# How to choose a write field from switching curves

Suppose you want to reverse a ferroelectric memory cell with a 200 ns pulse. How strong must the field be? These curves come from a Landau–Khalatnikov model of one uniform domain, with remanent polarisation $P_r$ and coercive field $E_c$ close to those of strontium bismuth tantalate films.

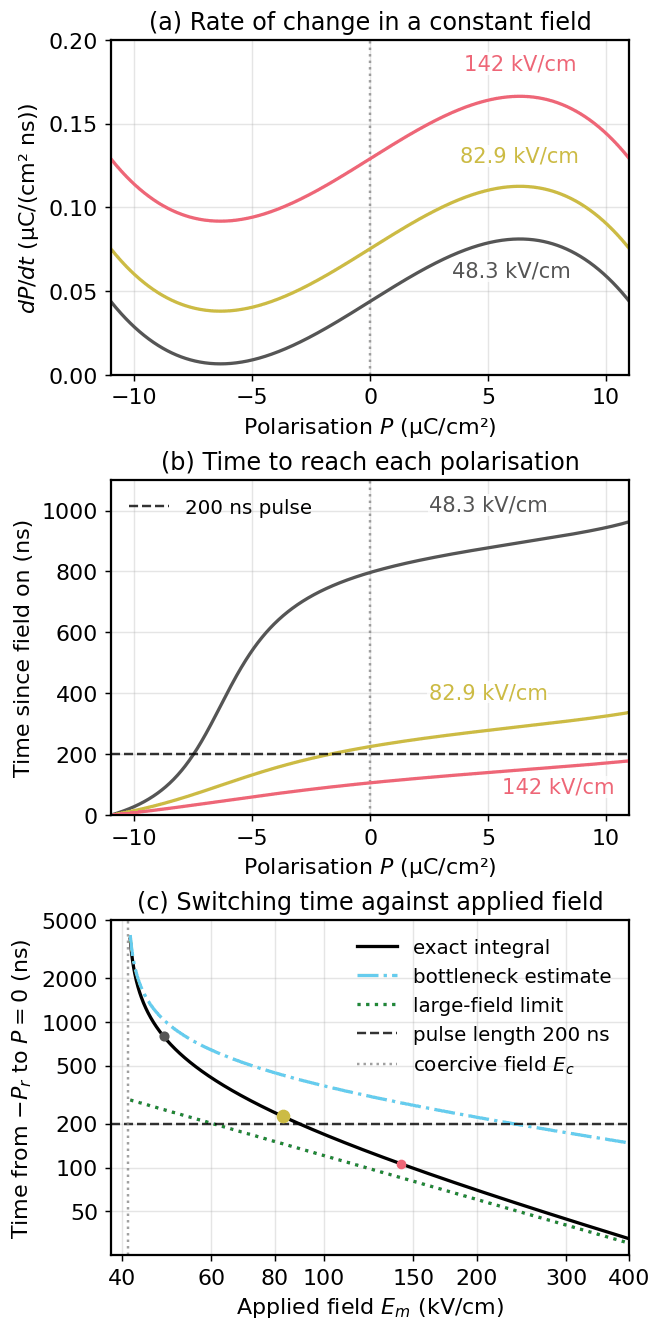

**1. Decide what counts as switched.** Use panel (b). Each curve starts at $-P_r$, the left edge. Follow the dashed line to a curve, then read down to find the polarisation $P$ when the pulse ends.

The sign of $P$ at that moment settles the outcome. Without a field, $P=0$ is the top of the energy barrier: a domain left of it slides back to $-P_r$, while one right of it continues to $+P_r$ unaided. Check the yellow curve. Its field is twice $E_c$, yet which side of zero has it reached?

**2. Find where the time goes.** In panel (a), a low rate means a slow passage. All three curves dip at the same negative polarisation. Raising the field lifts the whole curve by an equal amount, which helps most where the rate was smallest. From grey to yellow, the rate at the dip grows more than fivefold, but at $P=0$ it grows only about 1.7-fold. Just above $E_c$, a little extra field therefore saves a lot of time.

**3. Read the minimum field.** In panel (c), find where the black curve meets the dashed line and read down to the logarithmic field axis. That is your threshold for a 200 ns pulse.

Use the black curve for this, because the two approximations serve opposite ends of the plot. The green line meets 200 ns near 60 kV/cm, where the black curve still demands about 400 ns. The blue one meets it near 240 kV/cm, far more field than you need.

**4. Add a margin.** At the threshold, the pulse ends with the domain balanced on the barrier. Try 100 kV/cm: the black curve gives about 170 ns, leaving 30 ns. Panel (a) puts the rate at $P=0$ for this field between yellow and red, at roughly 0.09 µC/(cm² ns). The spare time thus carries the domain about

$$0.09\times 30\approx 3\ \text{µC/cm}^2$$

past the barrier top. For a film 200 nm thick, 100 kV/cm means 2 V.

**5. Price a faster pulse.** Move the dashed line in (c) down to 100 ns. The new crossing lies just right of the red dot, near 150 kV/cm, before any margin.

A real film usually reverses by nucleation and moving domain walls, which this model leaves out. There, $P=0$ means that about half the area has switched, and the rest will not follow unaided. Choose instead the switched fraction your read-out needs, measured after the pulse has ended. Plot the pulse length that achieves it against field, and read that curve as in step 3.

Time and hardware: the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
